# Bloch–Siegert shift: limits and scaling

## 1. Model and dimensional analysis

Take two levels $|e\rangle$ and $|g\rangle$, with $\sigma_z=+1$ and $-1$, without relaxation, in a classical, linearly polarised drive:

$$H(t)=\frac{\hbar\omega_0}{2}\sigma_z+\hbar\Omega\cos(\omega t)\,\sigma_x . \tag{1}$$

Here $\omega_0$, $\omega$ and $\Omega$ are positive angular frequencies. With $\sigma_\pm=(\sigma_x\pm i\sigma_y)/2$ the drive splits into a co-rotating part $(\hbar\Omega/2)(\sigma_+e^{-i\omega t}+\text{h.c.})$ and a counter-rotating part $(\hbar\Omega/2)(\sigma_+e^{i\omega t}+\text{h.c.})$.

The rotating-wave approximation (RWA) keeps the first part. Its resonance lies at $\omega=\omega_0$, where the transition probability is $\sin^2(\Omega t/2)$, so $\Omega$ is the RWA Rabi frequency. The Bloch–Siegert shift is the displacement $\delta=\omega_{\rm res}-\omega_0$ of the resonance when both parts are kept.

$\hbar$ cancels from the Schrödinger equation. Three frequencies remain, hence two independent ratios. A resonance condition is one relation between them:

$$\omega_{\rm res}=\omega_0\,f(\epsilon),\qquad \epsilon=\frac{\Omega}{\omega_0},\qquad y\equiv\frac{\delta}{\omega_0}=f(\epsilon)-1 . \tag{2}$$

- Conjugation with $\sigma_z$ reverses the sign of $\Omega$ and leaves populations unchanged. A power series for $f$ therefore contains even powers of $\epsilon$ alone.
- With $f(0)=1$, the first allowed term is $\delta\propto\Omega^2/\omega_0$.
- If $\omega_{\rm res}$ has a finite, non-zero limit as $\omega_0\to0$ at fixed $\Omega$, that limit is proportional to $\Omega$. Then $f\propto\epsilon$ at large $\epsilon$.
- Pulses of length $\tau$ separated by a time $T$ add two more groups, $\Omega\tau$ and $T/\tau$.

## 2. Definition of the resonance

By Floquet's theorem, (1) has solutions that are a phase factor times a periodic state. The drive flips the level and changes the harmonic index by one, so write

$$|\psi(t)\rangle=e^{-iqt}\sum_n c_n e^{in\omega t}|n\rangle ,\qquad \sum_n|c_n|^2=1,$$

with $|n\rangle=|e\rangle$ for even $n$ and $|n\rangle=|g\rangle$ for odd $n$. The quasi-energy is $\hbar q$. With $\lambda=q-\omega/2$ the Schrödinger equation becomes an eigenvalue problem on a chain:

$$\lambda c_n=d_nc_n+\frac{\Omega}{2}(c_{n-1}+c_{n+1}),\qquad d_n=\left(n-\tfrac12\right)\omega+(-1)^n\frac{\omega_0}{2}. \tag{3}$$

The RWA keeps sites 0 and 1. Since $d_{1-n}=-d_n$, the map $c_n\to(-1)^nc_{1-n}$ sends $\lambda$ to $-\lambda$. The gap of such a pair is $\Lambda=2|\lambda|$.

Premise: $\Lambda$ is not a multiple of $\omega$. The two Floquet states of the pair are then orthogonal at each instant, and their period averages of $\sigma_z$ are $\pm s$. The Hellmann–Feynman theorem gives

$$s=\sum_n(-1)^n|c_n|^2=2\,\frac{\partial\lambda}{\partial\omega_0}.$$

Start in $|g\rangle$ at time $t_0$, and average the probability of $|e\rangle$ at time $t$ over both $t$ and $t_0$. Interference between the two Floquet states drops out. Each state contributes its mean weight in $|g\rangle$ times its mean weight in $|e\rangle$, which is $(1-s^2)/4$. Hence

$$\bar P=\tfrac12\left(1-s^2\right). \tag{4}$$

**Definition.** A resonance is a point where $\bar P$ reaches its maximum $1/2$:

$$\left(\frac{\partial\lambda}{\partial\omega_0}\right)_{\omega,\Omega}=0 . \tag{5}$$

## 3. Weak drive

### The gap to fourth order

Abbreviate

$$b=\frac{\Omega}{2},\quad x=d_0=\frac{\omega_0-\omega}{2},\quad u=\omega+\omega_0,\quad p=-d_{-1}=2\omega+x,\quad r=-d_{-2}=2\omega-x .$$

Premise: $b$ is small compared with the distances from $d_0$ and $d_1$ to all other $d_n$. At $\omega=\omega_0$ the least such distance is $2\omega_0$, so near resonance the premise reads $\epsilon\ll1$.

Eliminating the sites $n\le-1$ adds to $d_0$ the continued fraction

$$S(\lambda)=\cfrac{b^2}{p+\lambda-\cfrac{b^2}{r+\lambda-\dots}}=\frac{b^2}{p+\lambda}+\frac{b^4}{(p+\lambda)^2(r+\lambda)}+O(b^6).$$

By the symmetry of the chain, eliminating $n\ge2$ adds $-S(-\lambda)$ to $d_1=-x$. The remaining $2\times2$ determinant vanishes when $[\lambda-x-S(\lambda)][\lambda+x+S(-\lambda)]=b^2$, that is

$$\lambda^2=x^2+b^2+(x+\lambda)S(\lambda)+(x-\lambda)S(-\lambda)+S(\lambda)S(-\lambda). \tag{6}$$

The right side is even in $\lambda$, so iterate in $\lambda^2$, starting from $x^2$. Its part of order $b^2$ is

$$b^2\left[1+\frac{2(xp-\lambda^2)}{p^2-\lambda^2}\right],$$

which equals $2b^2\omega_0/u$ at $\lambda^2=x^2$. Three terms make up the coefficient of $b^4$:

- this correction to $\lambda^2$, fed back into the bracket, gives $-2\omega_0p/(\omega u^3)$;
- the second term of $S$ gives $x/(\omega u^2)$;
- the product $S(\lambda)S(-\lambda)$ gives $1/(2\omega u)$.

Their sum is $-2\omega_0/u^3$. Therefore

$$\Lambda^2=(\omega-\omega_0)^2+\frac{2\Omega^2\omega_0}{u}-\frac{\Omega^4\omega_0}{2u^3}+O(\Omega^6). \tag{7}$$

### The shift

Condition (5) applied to (7) gives

$$\delta=\frac{\Omega^2\omega}{u^2}+\frac{\Omega^4(2\omega_0-\omega)}{4u^4}+O(\Omega^6).$$

In the first term, $\omega/u^2=(1-\delta^2/u^2)/(4\omega_0)$. Replacing it by $1/(4\omega_0)$ changes $\delta$ at order $\Omega^6$. In the second term set $\omega=\omega_0$. The result is

$$\boxed{\;\omega_{\rm res}=\omega_0+\frac{\Omega^2}{4\omega_0}+\frac{\Omega^4}{64\,\omega_0^3}+O\!\left(\frac{\Omega^6}{\omega_0^5}\right)\;} \tag{8}$$

Call the leading term $\delta_B=\Omega^2/(4\omega_0)$.

- The shift is upward. At leading order it is proportional to $\Omega^2$, hence to the drive power.
- The leading relative correction to $\delta_B$ is $\epsilon^2/16$.
- At fixed $\Omega$, $\delta_B\propto1/\omega_0$ and $y\propto1/\omega_0^2$.
- Inserting (8) into (7) gives the gap at resonance, $\Lambda=\Omega\,(1-\epsilon^2/16+\dots)$.

### Shift against width

Near resonance, to leading order in $\epsilon$, (7) reads $\Lambda^2=\Omega^2+(\omega-\omega_{\rm res})^2$. Then (4) gives a Lorentzian of half-width $\Omega$:

$$\bar P=\frac12\,\frac{\Omega^2}{\Omega^2+(\omega-\omega_{\rm res})^2}.$$

The ratio of shift to half-width is $\epsilon/4$. It is of first order in $\epsilon$, whereas the fractional shift $y$ is of second order.

### Dependence on the definition

Minimise the gap over $\omega$ at fixed $\omega_0$ in place of (5). Equation (7) gives $\omega-\omega_0=\Omega^2\omega_0/u^2-3\Omega^4\omega_0/(4u^4)$, and one iteration yields

$$\omega_{\rm min}=\omega_0+\frac{\Omega^2}{4\omega_0}-\frac{7\,\Omega^4}{64\,\omega_0^3}+\dots$$

The two definitions share $\delta_B$ and differ at fourth order. The coefficient $1/64$ in (8) belongs to the maximum of $\bar P$.

## 4. Strong drive

Premise: $\omega_0\ll\omega$, with $z=2\Omega/\omega$ arbitrary. The level splitting is now the perturbation.

At $\omega_0=0$ the Bessel recurrence $J_{k-1}(v)+J_{k+1}(v)=(2k/v)J_k(v)$ solves (3):

$$q=m\omega,\qquad c_n=J_{m-n}(z/2),\qquad m=0,\pm1,\dots$$

These levels are non-degenerate. By the Bessel addition theorem, the perturbation $(-1)^n\omega_0/2$ has the matrix elements

$$W_{mk}=\frac{\omega_0}{2}(-1)^kJ_{m-k}(z).$$

Follow the level $m=0$. The map $c_n\to(-1)^nc_{-n}$ reverses both $q$ and $\omega_0$, so $q$ is odd in $\omega_0$. Rayleigh–Schrödinger theory to third order gives

$$q=\frac{\omega_0}{2}J_0(z)+\frac{\omega_0^3}{8\omega^2}G(z)+O\!\left(\frac{\omega_0^5}{\omega^4}\right), \tag{9}$$

$$G(z)=\sum_{m,k\ne0}\frac{(-1)^kJ_mJ_kJ_{m-k}}{mk}-J_0\sum_{m\ne0}\frac{J_m^2}{m^2},$$

where each Bessel function has the argument $z$.

**Leading order.** Here $s=J_0(z)$ and $\bar P=[1-J_0^2(z)]/2$. Each zero of $J_0$ is a resonance. The one of highest frequency belongs to the first zero, $j=$ 2.4048.

**Leading correction.** Condition (5) applied to (9) reads $J_0(z)=-3\omega_0^2G/(4\omega^2)$. Near the first zero $J_0(z)\simeq-J_1(j)(z-j)$, so

$$z-j=\frac{3G(j)}{4J_1(j)}\,\frac{\omega_0^2}{\omega^2}.$$

Insert this into $\omega=2\Omega/z$ and use $\omega\simeq2\Omega/j$ in the small term:

$$\omega_{\rm res}=\frac{2\Omega}{j}+\kappa\,\frac{\omega_0^2}{\Omega}+O\!\left(\frac{\omega_0^4}{\Omega^3}\right),\qquad \kappa=-\frac{3G(j)}{8J_1(j)} . \tag{10}$$

The sum is $G(j)=$ −0.604. The two coefficients are $2/j=$ 0.8317 and $\kappa=$ 0.436.

Since $\omega_{\rm res}\simeq2\Omega/j$, the premise $\omega_0\ll\omega$ means $\epsilon\gg1$. At this resonance (9) gives $q=-\omega_0^3G(j)/(4\omega^2)$. This is small but non-zero, so $\Lambda=\omega-2q$ is not a multiple of $\omega$, as (4) requires.

## 5. Crossover in drive strength

The two limiting forms of the function in (2) are

$$f_{\rm w}=1+\frac{\epsilon^2}{4}+\frac{\epsilon^4}{64},\qquad f_{\rm s}=\frac{2\epsilon}{j}+\frac{\kappa}{\epsilon}.$$

The local exponent of the shift goes from 2 to 1:

$$\frac{d\ln\delta}{d\ln\Omega}=2+\frac{\epsilon^2}{8}+\dots\quad(\epsilon\ll1),\qquad \frac{d\ln\delta}{d\ln\Omega}=1+\frac{j}{2\epsilon}+\dots\quad(\epsilon\gg1).$$

Define the crossover by the intersection of the leading terms, $f=1$ and $f=2\epsilon/j$. It lies at $\epsilon_c=j/2=$ 1.20. The corrected forms $f_{\rm w}$ and $f_{\rm s}$ meet at $\epsilon=$ 1.01.

The table compares both forms with the numerical root of (5) for the chain (3), cut to $-7\le n\le8$.

| $\epsilon$ | $f_{\rm w}$ | numerical $f$ | $f_{\rm s}$ |
|---|---|---|---|
| 0.5 | 1.0635 | 1.0632 | 1.2884 |
| 1 | 1.2656 | 1.2527 | 1.2679 |
| 2 | 2.2500 | 1.8845 | 1.8815 |
| 4 | 9.0000 | 3.4364 | 3.4357 |

The root follows $f_{\rm w}$ at small $\epsilon$ and $f_{\rm s}$ at large $\epsilon$. At $\epsilon=1$ the two forms differ from it by 1.0 % and 1.2 %, respectively. The resonance that starts at $\omega_0$ thus passes over to the one at the first zero of $J_0$.

The passage from the weak-drive form to the strong-drive form is shown on logarithmic axes as the fractional shift $y=f-1$ against $\epsilon$, together with the leading term $\epsilon^2/4$ and the numerical roots of the table. The two forms meet at $\epsilon=$ 1.01 and stay close up to the crossover $\epsilon_c=$ 1.20. Well below it $f_{\rm s}$ overestimates the shift and well above it $f_{\rm w}$ does, so the roots lie close to the lower of these two curves on either side.

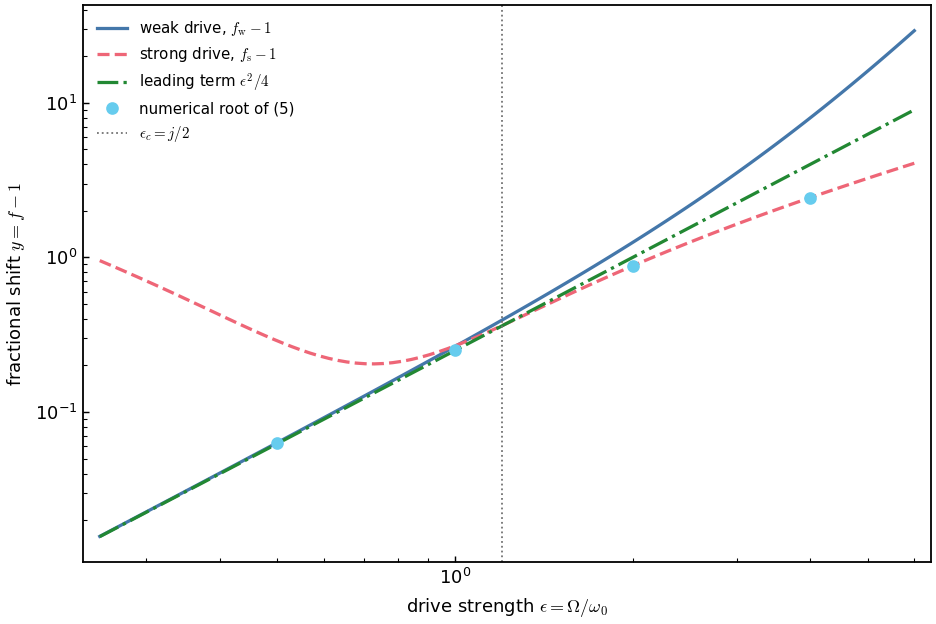

## 6. Limits in the drive frequency

Keep the premise of Section 3, which excludes $\omega_0=3\omega,5\omega,\dots$, and add $\Omega\ll|\omega-\omega_0|$. Define the dressed splitting $\tilde\omega_0=2q$ on the branch that tends to $\omega_0$ as $\Omega\to0$. On this branch $\lambda\to x$, and the square root of (7) gives, to order $\Omega^2$,

$$\tilde\omega_0-\omega_0=\frac{\Omega^2\omega_0}{\omega_0^2-\omega^2}=\frac{\Omega^2}{2}\left[\frac{1}{\omega_0-\omega}+\frac{1}{\omega_0+\omega}\right]. \tag{11}$$

The first term in the bracket comes from site 1 and is co-rotating. The second comes from site $-1$ and is counter-rotating. At $\omega=\omega_0$ the second term contributes $\Omega^2/(4\omega_0)$: the shift $\delta_B$ is the level shift caused by the counter-rotating field, which is detuned by $2\omega_0$.

**Slow drive, $\omega\ll\omega_0$.**

$$\tilde\omega_0-\omega_0=\frac{\Omega^2}{\omega_0}\left(1+\frac{\omega^2}{\omega_0^2}+\dots\right).$$

The leading term equals the cycle average, to order $\Omega^2$, of the instantaneous shift $\sqrt{\omega_0^2+4\Omega^2\cos^2\omega t}-\omega_0$. The two rotating parts contribute equally, so the RWA gives half of it.

**Fast drive, $\omega\gg\omega_0$.**

$$\tilde\omega_0-\omega_0=-\frac{\Omega^2\omega_0}{\omega^2}\left(1+\frac{\omega_0^2}{\omega^2}+\dots\right).$$

The two parts cancel at order $1/\omega$, leaving $1/\omega^2$. The leading term agrees with (9), since $\omega_0J_0(z)\simeq\omega_0(1-z^2/4)$ for $z\ll1$. The expansions of Sections 3 and 4 therefore match where both $\Omega$ and $\omega_0$ are small compared with $\omega$.

**Two crossovers in detuning.**

- At $|\omega-\omega_{\rm res}|\sim\Omega$ the gap changes from $\Omega$ to the detuning. This sets the width of the line.
- The ratio of the counter-rotating to the co-rotating term in (11) is $(\omega_0-\omega)/(\omega_0+\omega)$. Its modulus is $1/3$ at $\omega=\omega_0/2$ and at $\omega=2\omega_0$, and tends to 1 in both limits. The RWA level shift thus requires $|\omega-\omega_0|\ll\omega_0$.

## 7. Pulsed drive

Premises: $\epsilon\ll1$ and $|\omega-\omega_0|\ll\Omega$. Two rectangular pulses of length $\tau$ and area $\Omega\tau=\pi/2$ are cut from one continuous carrier. They are separated by a field-free time $T$ (Ramsey sequence). The signal is averaged over a uniformly distributed carrier phase, common to both pulses.

### Effective Hamiltonian

In the frame rotating at $\omega$ about $z$, (1) becomes $\hbar(h_0+V)$, with

$$h_0=\tfrac12\left[-(\omega-\omega_0)\sigma_z+\Omega\sigma_x\right],\qquad V=\frac{\Omega}{2}\left(\sigma_x\cos2\omega t-\sigma_y\sin2\omega t\right).$$

Write the state as $e^{-iK}|\psi'\rangle$ and choose $\dot K=V$:

$$K=\frac{\Omega}{4\omega}\left(\sigma_x\sin2\omega t+\sigma_y\cos2\omega t\right).$$

To order $\epsilon\Omega$, the state $|\psi'\rangle$ evolves under $h_0+i[K,h_0]+\tfrac i2[K,V]$. The term $i[K,h_0]$ oscillates with zero mean, and a further transformation of order $\epsilon^2$ removes it. The last term is constant:

$$\tfrac i2[K,V]=\frac{\Omega^2}{8\omega}\sigma_z\simeq\frac{\delta_B}{2}\sigma_z .$$

The detuning is therefore $\Delta=\omega-\omega_0-\delta_B$ during the pulses and $\omega-\omega_0$ between them.

At each pulse edge, $e^{\pm iK}$ rotates the state by the angle $\Omega/(2\omega)\simeq\epsilon/2$. The axis turns with twice the carrier phase. The phase average removes the terms linear in these rotations and leaves terms of order $\epsilon^2$ in the signal.

### Fringe shift

Let $X=e^{-i\pi\sigma_x/4}$ and $Z(\varphi)=e^{i\varphi\sigma_z/2}$. To first order in $\Delta/\Omega$ one pulse is

$$e^{-i\tau(\Omega\sigma_x-\Delta\sigma_z)/2}\simeq X+\frac{i\Delta}{\sqrt2\,\Omega}\sigma_z\simeq Z(\Delta/\Omega)\,X\,Z(\Delta/\Omega).$$

Free evolution is $Z((\omega-\omega_0)T)$. The outermost factors $Z$ do not change populations, so the sequence acts as $XZ(\Phi)X$, with

$$\Phi=(\omega-\omega_0)T+\frac{2\Delta}{\Omega}.$$

The amplitude for staying in $|g\rangle$ has the modulus $|\sin(\Phi/2)|$, and the transition probability is $\cos^2(\Phi/2)$. The shift $\delta_B$ lowers $\Phi$ by $2\delta_B/\Omega=\epsilon/2$. This equals the angle of one edge rotation, which is why the phase average is among the premises.

The central fringe lies at $\Phi=0$. It is displaced from $\omega_0$ by

$$\delta_R=\frac{\delta_B}{1+\Omega T/2},\qquad y_R=\frac{\delta_R}{\omega_0}=\frac{\pi^2}{16\,\omega_0^2\tau^2}\,\frac{1}{1+\pi T/(4\tau)} . \tag{12}$$

**Short gap, $T\ll\tau$.** The pulses merge into one $\pi$ pulse, which carries the full shift $\delta_B$:

$$y_R=\frac{\pi^2}{16\,\omega_0^2\tau^2}\left(1-\frac{\pi T}{4\tau}+\dots\right).$$

**Long gap, $T\gg\tau$.** The fixed phase $\epsilon/2$ is spread over the time $T$:

$$y_R=\frac{\pi}{4\,\omega_0^2\,\tau T}\left(1-\frac{4\tau}{\pi T}+\dots\right). \tag{13}$$

The fringe half-width is then $\pi/(2T)$. The ratio of shift to half-width is $\epsilon/\pi$, independent of $T$.

**Crossover.** The two leading terms are equal at $T=4\tau/\pi$. At fixed pulse area $\epsilon=\pi/(2\omega_0\tau)$, so the weak-drive premise reads $\omega_0\tau\gg1$. Stretching both $\tau$ and $T$ by a common factor divides $y_R$ by the square of that factor.

## 8. Numbers for a model caesium clock

Model the clock transition by (1), with an assumed round frequency $\omega_0/2\pi=$ 9.2 GHz. The coupling is magnetic, $\hbar\Omega=\mu B_1$, where $B_1$ is the amplitude of the linearly polarised field. The assumed transition moment is $\mu=$ 1 $\mu_B$, with $\mu_B$ the Bohr magneton.

Take three assumed timings: short pulses (A), long pulses (B), and the long pulses joined into a single $\pi$ pulse (C). All values below are those of this two-level model.

| Quantity | A | B | C |
|---|---|---|---|
| $\tau$ (ms) | 0.05 | 10 | 10 |
| $T$ (ms) | 5 | 500 | 0 |
| $\Omega/2\pi$ (Hz) | 5000 | 25 | 25 |
| $B_1$ (T) | 3.57 × 10⁻⁷ | 1.79 × 10⁻⁹ | 1.79 × 10⁻⁹ |
| $\epsilon$ | 5.43 × 10⁻⁷ | 2.72 × 10⁻⁹ | 2.72 × 10⁻⁹ |
| $\delta_B/\omega_0$ | 7.38 × 10⁻¹⁴ | 1.85 × 10⁻¹⁸ | 1.85 × 10⁻¹⁸ |
| $1+\Omega T/2$ | 79.5 | 40.3 | 1 |
| $y_R$ | 9.28 × 10⁻¹⁶ | 4.58 × 10⁻²⁰ | 1.85 × 10⁻¹⁸ |
| $\delta_R/2\pi$ (Hz) | 8.54 × 10⁻⁶ | 4.22 × 10⁻¹⁰ | 1.70 × 10⁻⁸ |

**Regime in drive strength.** The crossover $\epsilon_c$ corresponds to $B_1=$ 0.790 T in the model. Case A, the most strongly driven of the three, lies below it by a factor of 2.2 × 10⁶. For a continuous drive of that amplitude, the relative fourth-order correction in (8) is $\epsilon^2/16=$ 1.8 × 10⁻¹⁴.

**Regime in timing.** Cases A and B lie on the long-gap side of the crossover. The correction $4\tau/(\pi T)$ in (13) is 1.3 % for A and 2.5 % for B. The law $y_R\propto1/(\tau T)$ predicts a ratio of 20000 between their shifts, and (12) gives 2.03 × 10⁴.

**Meeting a target.** Require a fractional shift below $y_*=$ 1 × 10⁻¹⁶.

- For a continuous drive or a single $\pi$ pulse, $\epsilon^2/4<y_*$ gives $\Omega<2\omega_0\sqrt{y_*}$. This limits $\Omega/2\pi$ to 184 Hz, and the $\pi$ pulse must last longer than 2.72 ms.
- For a Ramsey sequence, (12) lies below the leading term of (13) at every $T>0$. A sufficient condition is therefore $\tau T>\pi/(4\omega_0^2y_*)=$ 2.35 × 10⁻⁶ s².

Cases B and C meet the target. Case A exceeds it by a factor of 9.3.